RAMAN SHIFT OF A (001) FILM UNDER EQUIBIAXIAL STRAIN
A self-study guide for a compressed SiGe film on Si (001)

The z-polarised optical phonon of a cubic film on a (001) substrate shifts in proportion to the in-plane strain e:

Δω = (e/ω₀)(q − p C₁₂/C₁₁).

The derivation has five steps: the phonon matrix, the strain of the film, the frequency shift, the Raman selection rule and the sign. At each prompt, cover the lines below it and write down your answer first.

PREMISES AND CONVENTIONS

1. The axes x, y, z lie along the cubic crystal axes, and z is the film normal. Positive strain means extension, so a compressed film has e < 0.

2. The SiGe alloy is replaced by an average crystal with the diamond structure. Its two sublattices move against each other with relative displacement u = (u_x, u_y, u_z) and reduced mass μ. The phonon has zero wave vector and carries no mean dipole moment, so no macroscopic electric field acts on it.

3. The forces are harmonic in u, and their strain dependence is kept to first order.

4. The film is uniform, linearly elastic and coherent with a thick, unstrained substrate. Its top surface is free of stress, and no body force acts.

5. ω is an angular frequency. The deformation potentials p and q have units of frequency squared. C₁₁, C₁₂ and C₄₄ are the elastic constants of the film.

STEP 1. HOW STRAIN ENTERS THE PHONON MATRIX

The equation of motion is

μ d²u_i/dt² = −Σ_j K_ij u_j.

For an oscillation at frequency ω, division by μ gives

ω² u_i = Σ_j D_ij u_j, with D_ij = K_ij/μ.

The squared frequencies are therefore the eigenvalues of D. Consider a diagonal strain with components e_xx, e_yy and e_zz.

Pause and predict: which elements of D can be non-zero under this strain?

The crystal has twofold rotations about x, y and z that keep each sublattice in place. Each rotation reverses two coordinates. A diagonal strain is unchanged by all three, so D must be unchanged too.

The rotation about x reverses u_y and u_z. It changes the sign of D_xy and D_xz, so both vanish. The rotation about y changes the sign of D_yz, so that element vanishes as well. D is diagonal.

The same rotations exclude a constant force on u. Such a force would be a vector unchanged by all three rotations, and the zero vector alone has that property. The equilibrium position therefore stays at u = 0, as the equation of motion requires.

Without strain, the threefold rotation about [111] exchanges x, y and z cyclically. It makes the three diagonal elements equal. Call their common value ω₀². To first order in strain, the last element is then

D_zz = ω₀² + p e_zz + q₁ e_xx + q₂ e_yy.

Pause and predict: how are q₁ and q₂ related?

The mirror operation that exchanges x and y leaves u_z alone and exchanges e_xx with e_yy. D_zz must keep its form, so q₁ = q₂ = q. The threefold rotation carries this form over to the other two elements:

D_xx = ω₀² + p e_xx + q(e_yy + e_zz)
D_yy = ω₀² + p e_yy + q(e_zz + e_xx)
D_zz = ω₀² + p e_zz + q(e_xx + e_yy).

Thus p describes strain along the vibration direction, and q describes strain across it.

STEP 2. THE STRAIN OF THE FILM

Coherence with the cubic (001) substrate imposes equal strain along x and y and no in-plane shear:

e_xx = e_yy = e, e_xy = 0.

Let a_s be the lattice parameter of the substrate and a_f that of the relaxed film. Define the misfit as f = (a_f − a_s)/a_s. The film is forced from a_f to a_s, so

e = (a_s − a_f)/a_f = −f/(1 + f).

A film with the larger relaxed lattice parameter has f > 0 and is compressed.

The normal strain e_zz is not imposed by the substrate. It follows from mechanical equilibrium. In a laterally uniform film without body forces, the stresses σ_xz, σ_yz and σ_zz do not vary with z. They vanish at the top surface, so they vanish throughout the film.

Pause and predict: what is the sign of e_zz when e is negative and C₁₂ is positive?

Hooke's law for the shear components reads σ_xz = 2C₄₄ e_xz and σ_yz = 2C₄₄ e_yz. Elastic stability requires C₄₄ > 0, so e_xz = e_yz = 0. The strain is diagonal, as Step 1 assumed.

For the normal component, Hooke's law gives

0 = σ_zz = C₁₁ e_zz + C₁₂(e_xx + e_yy) = C₁₁ e_zz + 2C₁₂ e.

Hence

e_zz = −2(C₁₂/C₁₁)e.

With C₁₂ > 0, and C₁₁ > 0 by stability, e_zz has the sign opposite to e. The film compressed in its plane expands along its normal.

STEP 3. FROM STRAIN TO FREQUENCY

Write λ_z = D_zz − ω₀² for the change of the squared frequency of the z mode.

Pause and predict: insert the strains of Step 2 into D_zz. Which common factor appears?

The substitution gives

λ_z = p e_zz + 2q e
    = −2p(C₁₂/C₁₁)e + 2q e
    = 2e(q − p C₁₂/C₁₁).

The factor 2 in the q term counts the two in-plane directions. The factor 2 in the p term comes from the same two directions, through the elastic response.

The frequency itself is

ω = √(ω₀² + λ_z) = ω₀ √(1 + λ_z/ω₀²).

To first order in strain, √(1 + x) = 1 + x/2, so Δω = ω − ω₀ = λ_z/(2ω₀). The factor 2 cancels:

Δω = (e/ω₀)(q − p C₁₂/C₁₁).

This is the stated result. The units agree: e and C₁₂/C₁₁ are pure numbers, and a squared frequency divided by a frequency is a frequency.

The other two modes follow in the same way. Each has one in-plane strain along its vibration, and one in-plane and one normal strain across it:

λ_x = λ_y = p e + q(e + e_zz) = e(p + q − 2q C₁₂/C₁₁).

Pause and predict: do the three modes remain degenerate?

Subtraction gives

λ_z − λ_x = e(q − p)(1 + 2C₁₂/C₁₁).

Elastic stability requires C₁₁ + 2C₁₂ > 0, so the last factor is positive. For e ≠ 0 and p ≠ q, the threefold level splits into a single z mode and a pair of x and y modes. A measurement must therefore establish which mode it detects.

STEP 4. WHICH MODE DOES THE RAMAN LINE SHOW?

Consider backscattering along z. The incident and scattered electric fields both lie in the xy plane. In first-order dipole scattering, a phonon displacement u_k changes the optical susceptibility by

δχ_ij = Σ_k R_ijk u_k.

Pause and predict: for a phonon along z, which pairs ij survive the three twofold rotations?

Each rotation reverses two axes, and R_ijk must keep its sign. The rotation about x therefore requires an even total number of y and z indices among i, j and k. The rotations about y and z give the corresponding conditions for the pairs z, x and x, y.

Together, the three conditions require the counts of x, y and z to be all even or all odd. There are three indices, an odd number, so each letter must occur once. Hence:

z phonon: δχ_xy and δχ_yx
x phonon: δχ_yz and δχ_zy
y phonon: δχ_xz and δχ_zx.

The x and y phonons need a field component along z, which this geometry does not supply. The z phonon couples an incident field along x to a scattered field along y. The strained film retains all three twofold rotations, so the rule also holds under strain. In this geometry, the first-order line belongs to the z mode, and its shift is the Δω of Step 3.

STEP 5. WHY COMPRESSION CAN RAISE THE LINE

The sign becomes clear when the strain is divided into a volume part and a shape part. The mean strain is

e_m = (2e + e_zz)/3 = (2/3)e(1 − C₁₂/C₁₁).

The difference between normal and in-plane strain is

e_zz − e = −e(1 + 2C₁₂/C₁₁).

Pause and predict: which combination of p and q must multiply e_m?

If all three strains equal e_m, every mode changes by (p + 2q)e_m. The remainder of λ_z is proportional to e_zz − e:

λ_z = (p + 2q)e_m + (2/3)(p − q)(e_zz − e).

To check this, collect the coefficients. That of e_zz is (p + 2q)/3 + 2(p − q)/3 = p. That of e is 2(p + 2q)/3 − 2(p − q)/3 = 2q. Both agree with Step 3.

Division by 2ω₀ gives the two contributions to the shift:

volume part: Δω_v = (p + 2q)e(1 − C₁₂/C₁₁)/(3ω₀)
shape part: Δω_s = −(p − q)e(1 + 2C₁₂/C₁₁)/(3ω₀).

Elastic stability also requires C₁₁ > C₁₂, so both elastic brackets are positive. For e < 0, the volume part raises the frequency if p + 2q < 0. The shape part raises it if p > q. When both conditions hold, the two contributions add.

NUMERICAL ILLUSTRATION: A MODEL SiGe FILM ON Si (001)

Raman spectra are plotted against wavenumber, ν = ω/(2πc). Division of the result by 2πc, with the pure numbers P = p/ω₀² and Q = q/ω₀², gives

Δν = ν₀ e (Q − P C₁₂/C₁₁).

Here ν₀ is the wavenumber of the strain-free film. The shift is counted from this value, not from the line of the substrate.

The film is a model with these inputs:

given misfit: f = 1 %
assumed strain-free wavenumber: ν₀ = 500 cm⁻¹
assumed deformation potentials: P = −1.5 and Q = −2.0
assumed elastic constants: C₁₁ = 155 GPa and C₁₂ = 60 GPa.

Pause and predict: will the line move up or down?

The in-plane strain is e = −f/(1 + f) = −0.990 %. The elastic ratio is C₁₂/C₁₁ = 0.387, so the normal strain is e_zz = 0.767 %.

The bracket is Q − P C₁₂/C₁₁ = −1.42. It is negative, and so is e. Their product is positive, and the line moves up:

Δν = 7.03 cm⁻¹.

The strained line lies at 507.0 cm⁻¹. The volume part contributes 5.56 cm⁻¹ and the shape part 1.46 cm⁻¹, both upward. Keeping the square root of Step 3 unexpanded, with the same first-order λ_z, gives a shift of 6.98 cm⁻¹.

The x and y modes shift by 4.83 cm⁻¹, less than the z mode. These values belong to the model film, because they rest on its assumed parameters.

How does the in-plane strain split the threefold phonon level? The plot shows the first-order shifts of the z mode and of the x and y pair against e, with ν₀ = 500 cm⁻¹, P = −1.5, Q = −2.0 and C₁₂/C₁₁ = 0.387 held fixed. The two lines cross at e = 0 and separate on either side: both rise under compression and fall under extension, and the z mode always shifts further.

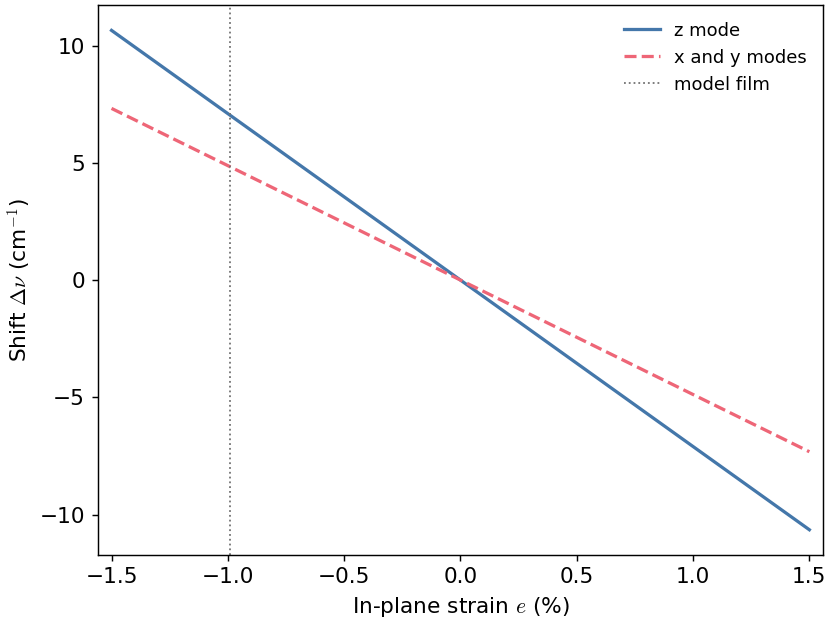

